THE POWER-LAW CURRENT OF A NONLINEAR PERCOLATION CLUSTER

Take a layer of TiO₂ after forming, modelled as a random network of bonds between oxygen-vacancy sites. Each bond conducts by the same power law. Two questions follow: what current–voltage law does the whole network obey, and how does its resistance grow with layer thickness at the percolation threshold? At each "Predict" line, cover the text below it and answer first.

1. PREMISES AND CONVENTIONS

(a) Every open bond obeys v = r |i|^(a−1) i, with the same r > 0 and the same a > 0. For positive current this reads v = r i^a. The unit of r is V/A^a.

(b) The two electrodes are single nodes, S and T. A current I > 0 enters at S and leaves at T. The applied voltage is V = φ(S) − φ(T), where φ is the node potential. Current is conserved at every other node.

(c) In a box of edge L, measured in bond lengths, each bond is open with probability p, independently of the others. The chance that open bonds join S to T is Π_L(p). Near the threshold p_c and for large L it has the scaling form

Π_L(p) = F((p − p_c) L^(1/ν)),

with F differentiable at 0, F(0) > 0 and F′(0) > 0. Here ν is the correlation-length exponent.

(d) Angle brackets ⟨ ⟩ denote the mean over connected samples at p_c. The shortest open path from S to T has ℓ bonds, and ⟨ℓ⟩ grows as L^d_min. This defines d_min.

A bond is called singly connected if its removal separates S from T in a connected sample. N₁ is the number of such bonds. Open bonds that have no connection to S carry no current and are discarded.

2. THE CURRENTS MINIMISE A CONVEX FUNCTION

One identity serves several steps. Let i_b be any conserved set of bond currents with total I, and let D be any function of the nodes. Orient each bond from a tail to a head. Collecting the terms node by node gives

Σ_b i_b [D(tail) − D(head)] = I [D(S) − D(T)].   (1)

Each inner node drops out, because its inflow equals its outflow.

Now consider

G = Σ_b r |i_b|^(a+1) / (a + 1)

over all conserved currents with the given total I.

Predict: what does the condition for a minimum of G say about voltages?

Two admissible sets of currents differ by a circulation c_b, which has zero total current. At a minimum the first-order change of G vanishes for every circulation:

Σ_b r |i_b|^(a−1) i_b c_b = Σ_b v_b c_b = 0.

Choose c_b as a unit current round one closed loop. The voltage drops round that loop then add to zero. Since this holds for every loop, the drops derive from a node potential, which is Kirchhoff's voltage law.

Conversely, if the drops derive from a potential, identity (1) with I = 0 makes the sum vanish for every circulation. The currents are then a stationary point of G.

Because a + 1 > 1, G is strictly convex, and it grows without bound as the currents grow. It therefore has one minimum and no other stationary point. The network has one solution for each I.

3. THE NETWORK KEEPS THE POWER LAW OF ITS BONDS

Predict: if I is multiplied by λ > 0, what happens to each bond current and to V?

Multiply every i_b by λ. Current conservation still holds, with total λI. Every voltage drop is multiplied by λ^a, so the drops round each loop still add to zero. By uniqueness, this is the solution for λI. Hence the fractions x_b = i_b/I do not depend on I, and V is proportional to I^a.

For the coefficient, put D = φ in (1):

V I = Σ_b v_b i_b = r I^(a+1) Σ_b |x_b|^(a+1).

Dividing by I gives

V = R I^a,  R = r ρ(a),  ρ(a) = Σ_b |x_b|^(a+1).   (2)

Solved for the current, this is

I = (V/R)^(1/a).

The slope d ln I / d ln V equals 1/a at every positive voltage. Disorder changes R and leaves the power unchanged. The step used a common a for all bonds.

Since the true fractions minimise G at I = 1,

ρ(a) = minimum of Σ_b |x_b|^(a+1) over all conserved unit currents.   (3)

Any trial current therefore gives an upper bound on ρ.

4. A NETWORK SMALL ENOUGH TO SOLVE

Put one bond in series with a loop. One branch of the loop has one bond, the other has two in series. Here N₁ = 1 and ℓ = 2.

Predict: for unit current, what fraction x takes the one-bond branch?

The two branches have equal voltage drops, so x^a = 2(1 − x)^a. Therefore

x = 1/(1 + 2^(−1/a)),  ρ(a) = 1 + x^a = 1 + (1 + 2^(−1/a))^(−a).

The values are:

a = 1/2: ρ = 1.89
a = 1: ρ = 1.67
a = 2: ρ = 1.34

They fall as a rises, and they lie between N₁ = 1 and ℓ = 2. The next two sections show that, for every connected network, N₁ ≤ ρ(a) ≤ ℓ and ρ(a) does not increase with a.

5. TWO BOUNDS FOR EVERY POSITIVE a

Predict: which bonds give a lower bound on the sum in (2), and which trial current gives an upper bound?

Lower bound. A singly connected bond is the one link between the part of the network holding S and the part holding T. The full current must cross it, so |x_b| = 1. The N₁ bonds of this kind contribute N₁ to the sum, and the other terms are not negative.

Upper bound. Send the whole unit current along a shortest path. This trial current is conserved, and its sum in (3) is ℓ.

Together,

N₁ ≤ ρ(a) ≤ ℓ for every a > 0.   (4)

6. ρ(a) DOES NOT RISE WITH a

We first need |x_b| ≤ 1 for every bond of the true solution. Consider a bond carrying current from potential φ₁ down to a lower potential. Let U be the set of nodes with potential at least φ₁. Every current-carrying bond that joins U to the rest carries current out of U, since current runs from higher to lower potential. The net outflow from U is thus positive.

Predict: what values can the net outflow from a set of nodes take when the total current is 1?

It is 1 if U holds S and not T, −1 if it holds T and not S, and 0 otherwise. Being positive, it is 1. Our bond carries one part of this outflow, so its current is at most 1.

Now let a′ > a. Use the true fractions for a as a trial current for a′:

ρ(a′) ≤ Σ_b |x_b|^(a′+1) ≤ Σ_b |x_b|^(a+1) = ρ(a).

The second inequality uses |x_b| ≤ 1. Hence ρ(a) does not increase with a.

7. THE LIMIT OF LARGE a IN A FIXED NETWORK

Predict: which terms of the sum survive when a grows without bound?

Let M be the number of bonds that are not singly connected. If M = 0, every bond carries the full current and ρ = N₁. If M > 0, choose for each of these M bonds a self-avoiding path from S to T that avoids it. Such a path exists, because removing the bond leaves S and T joined.

As a trial current, send 1/M along each chosen path. Each of the M bonds is avoided by at least one path, so it carries at most 1 − 1/M. Each singly connected bond carries 1. With (3) and (4),

N₁ ≤ ρ(a) ≤ N₁ + M (1 − 1/M)^(a+1).

The last term tends to zero as a → ∞. Therefore ρ(a) → N₁.

8. THE LIMIT OF SMALL a IN A FIXED NETWORK

Predict: as a → 0 the cost of a bond tends to |x_b|. What is the lowest total cost of carrying a unit current from S to T?

Let D(n) be minus the number of bonds on the shortest path from S to node n. Along any bond D changes by at most 1. Identity (1) with I = 1 gives

Σ_b |x_b| ≥ Σ_b x_b [D(tail) − D(head)] = D(S) − D(T) = ℓ.

To return to the power a + 1, let B be the number of bonds. Hölder's inequality states

Σ_b |x_b| ≤ (Σ_b |x_b|^(a+1))^(1/(a+1)) B^(a/(a+1)).

Raise both sides to the power a + 1 and insert the bound just found:

ℓ^(a+1) / B^a ≤ ρ(a) ≤ ℓ.

As a → 0 from above, the left side tends to ℓ. Therefore ρ(a) → ℓ.

The curve falls from close to ℓ at small a to close to N₁ at large a, and it stays between these two bounds throughout. It shows ρ(a) for the fixed four-bond network of section 4, with N₁ = 1 and ℓ = 2, against a on a logarithmic axis.

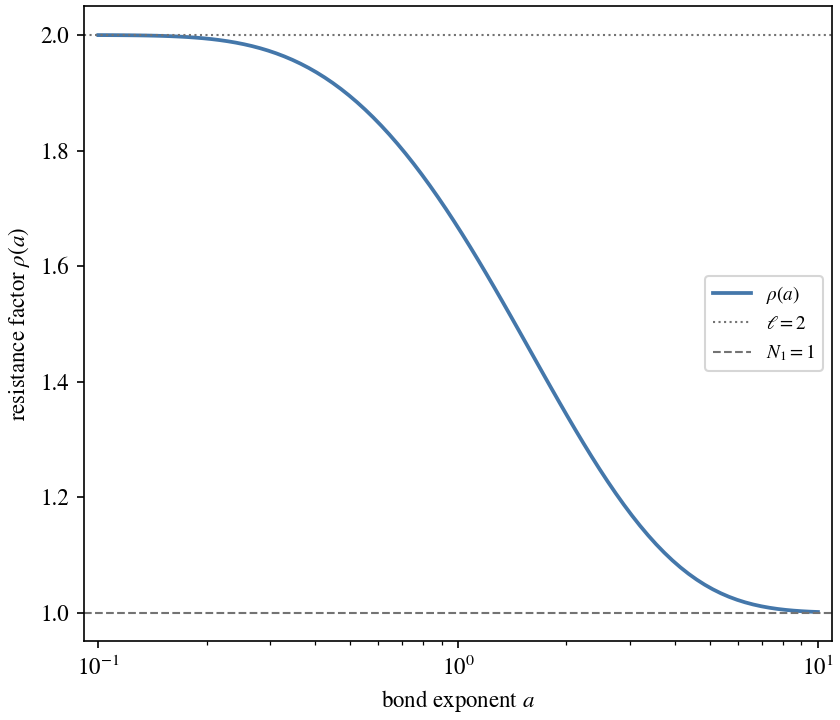

9. COUNTING SINGLY CONNECTED BONDS AT THRESHOLD

The next task is to find how ⟨N₁⟩ grows with L. Give each bond its own opening probability p_b for a moment. Then

Π = p_b A_b + (1 − p_b) B_b,

where A_b is the chance of connection given that bond b is open, and B_b the chance given that it is closed.

Predict: what event has probability A_b − B_b?

It is the event that the other bonds are arranged so that bond b decides whether S and T are joined. This event does not involve the state of b itself. By independence, b is open and decisive with probability p_b (A_b − B_b). An open decisive bond is the same thing as a singly connected bond of a connected sample.

Since ∂Π/∂p_b = A_b − B_b, set all p_b = p and sum over the bonds. The expected number of singly connected bonds, counting disconnected samples as zero, is p dΠ/dp. Dividing by the chance of connection gives the mean over connected samples:

⟨N₁⟩ = (p/Π) dΠ/dp.   (5)

A five-bond bridge checks this. It has two parallel two-bond branches whose midpoints are joined by a fifth bond. With q = 1 − p, sorting the connected arrangements by their number of open bonds gives

Π = 2p²q³ + 8p³q² + 5p⁴q + p⁵ = 2p² + 2p³ − 5p⁴ + 2p⁵.

Counting the singly connected bonds in the same arrangements gives the sum 4p²q³ + 18p³q² + 4p⁴q. Differentiating Π and multiplying by p gives the same polynomial.

Predict: insert the scaling form of premise (c) in (5). Which power of L appears at p_c?

The derivative of F((p − p_c) L^(1/ν)) at p_c is F′(0) L^(1/ν). Hence

⟨N₁⟩ = p_c [F′(0)/F(0)] L^(1/ν).   (6)

The singly connected bonds grow with the exponent 1/ν.

10. THE RESISTANCE EXPONENT AND ITS BOUNDS

Now add the scaling premise for the resistance. There are positive constants K₁ and K₂, independent of both L and a, such that at threshold

K₁ L^ζ(a) ≤ ⟨ρ(a)⟩ ≤ K₂ L^ζ(a).   (7)

This defines ζ(a). Since R = rρ, the mean network resistance scales as L^ζ(a).

Predict: average the bounds (4). What do they say about ζ?

The averages obey ⟨N₁⟩ ≤ ⟨ρ(a)⟩ ≤ ⟨ℓ⟩. The outer terms grow as L^(1/ν) and L^d_min. Comparing the powers for large L gives

1/ν ≤ ζ(a) ≤ d_min for every a > 0.   (8)

Section 6 adds that ζ(a) does not increase with a. Being monotone and bounded, it has limits as a → ∞ and as a → 0.

Do these limits equal the two bounds? Sections 7 and 8 held the network fixed, while an exponent describes L → ∞. The order of limits needs care. The function 1 + L e^(−a), for example, grows as L at every fixed a, yet at fixed L it tends to 1 as a → ∞. Premise (7) excludes such behaviour, because K₁ does not depend on a.

Predict: which limit should be taken first in (7)?

Hold L fixed and let a → ∞. The box has finitely many arrangements, so the limit may be taken inside the average, and ⟨ρ(a)⟩ → ⟨N₁⟩. Writing ζ(∞) for the limit of the exponent,

K₁ L^ζ(∞) ≤ ⟨N₁⟩ ≤ K₂ L^ζ(∞).

This holds for every L. Comparison with (6) gives ζ(∞) = 1/ν.

Hold L fixed again and let a → 0 from above. Now ⟨ρ(a)⟩ → ⟨ℓ⟩, and the same argument gives ζ(0) = d_min.

The result is complete:

V = R I^a,  I = (V/R)^(1/a),
⟨R⟩ scales as L^ζ(a),
ζ(a) → 1/ν as a → ∞,  ζ(a) → d_min as a → 0,
1/ν ≤ ζ(a) ≤ d_min for all a > 0.

For a network whose resistance equals the mean, the current at fixed V scales as L^(−ζ(a)/a).

11. ILLUSTRATION: A VACANCY NETWORK IN TiO₂

Consider a rutile TiO₂ layer of thickness 6 nm with its c axis along the current. The model takes one bond length equal to the lattice constant c = 2.95889 Å (295 K; compiled value, Burdett 1987). The thickness then spans L = 20.3 bond lengths.

The remaining parameters are assumed. The bond exponent is a = 0.5, and a single bond drops v₀ = 10 mV at i₀ = 1 µA, which fixes r = v₀/i₀^a. The percolation exponents are ν = 0.88 and d_min = 1.37. The model network has N₁ = L^(1/ν) and ℓ = L^d_min, each with assumed prefactor 1 and rounded to a whole number:

N₁ = 31,  ℓ = 62.

Predict: at V = 0.3 V, which count gives the larger current?

Write (2) as I = i₀ [V/(v₀ρ)]^(1/a). The smaller ρ gives the larger current, so (4) yields

lower bound, ρ = ℓ: I = 0.234 µA,
upper bound, ρ = N₁: I = 0.937 µA.

To obtain one definite current, specify the network further. Let it be a chain of N₁ single bonds and ℓ − N₁ pairs of parallel bonds. Each bond of a pair carries half the current, so a pair contributes 2^(−a) to ρ:

ρ = N₁ + (ℓ − N₁) 2^(−a) = 52.9.

The current of this model network is I = 0.321 µA, which lies between the two bounds. Doubling the voltage multiplies it by 2^(1/a) = 4.00.